# Spin zeros and the orbit-averaged $g$ factor

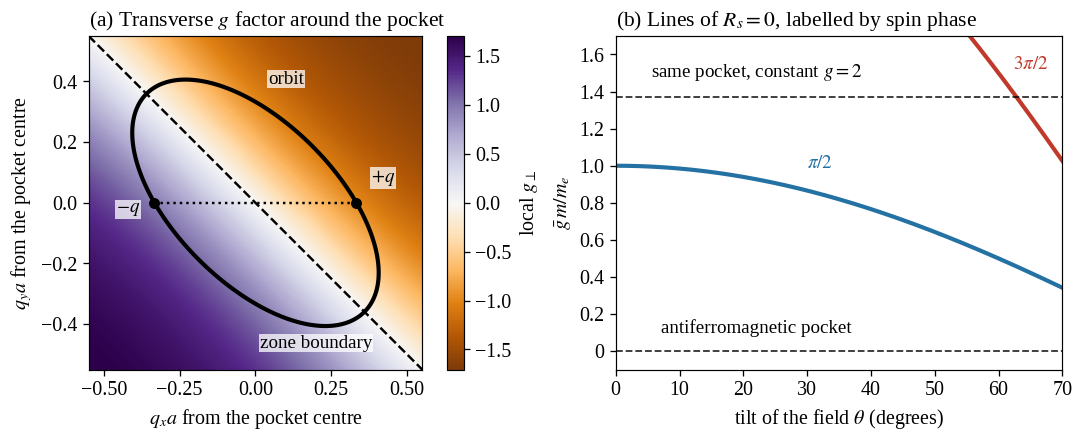

In a layered metal, tilting a magnetic field by $\theta$ from the layer normal weakens its grip on the orbits but not on the spins. Only $B\cos\theta$ drives the cyclotron motion, while the Zeeman energy keeps the full $B$. The quantum oscillations of the two spin species therefore drift out of step, and their sum carries the factor

$$R_s=\cos\phi,\qquad \phi=\frac{\pi}{2\cos\theta}\,\frac{\bar g\,m}{m_e},$$

where $m$ is the cyclotron mass, $m_e$ the free-electron mass and $\bar g$ the $g$ factor averaged over the time of one orbit. The fundamental oscillation vanishes, a *spin zero*, when $\phi$ is an odd multiple of $\pi/2$:

$$\frac{\bar g\,m}{m_e}=(2n+1)\cos\theta,\qquad n=0,1,2,\dots$$

Panel (b) turns this law into a chart. A pocket is a horizontal line, and tilting the field moves it to the right. The upper dashed line starts above the blue curve, so its spin phase already exceeds $\pi/2$ at zero tilt. Its first zero is the crossing with the red curve; read the angle there.

## An average that vanishes

The lower dashed line belongs to the same pocket in a mean-field model of a square-lattice antiferromagnet, with the field kept perpendicular to the staggered moments. Both curves fall towards it but reach it only at $90^\circ$, so no tilt short of that gives a zero.

Panel (a) shows why. On the zone boundary, the two states of opposite spin along the moment sit on different sublattices. A transverse field flips spins without moving electrons, so it cannot connect them, and the local $g_\perp$ is zero. Away from the boundary it is substantial: compare the colours at $+q$ and $-q$ with the scale. They are equally deep and opposite in sign, as they are for every pair of points facing each other through the centre. The electron spends equal times at the two, so the spin phase gained at one is lost at the other. What enters the law is the average, however large the local values.

## Using the chart on another pocket

Now make the hopping weaker along $y$ than along $x$, and consider an electron pocket centred at $(\pi,0)/a$, also on the zone boundary. Inversion through this centre pairs points of *equal* $g_\perp$, so it no longer forces the average to vanish. For one such pocket, calculation gives $\bar g=0.547$ and $m=1.268\,m_e$.

Draw its horizontal line in panel (b) at $0.547\times1.268=0.694$ and follow it to the blue curve. The angle you read should have a cosine close to 0.69. The next zero requires $\cos\theta=0.694/3=0.231$, or $\theta\approx77^\circ$, just beyond the right-hand edge of the chart.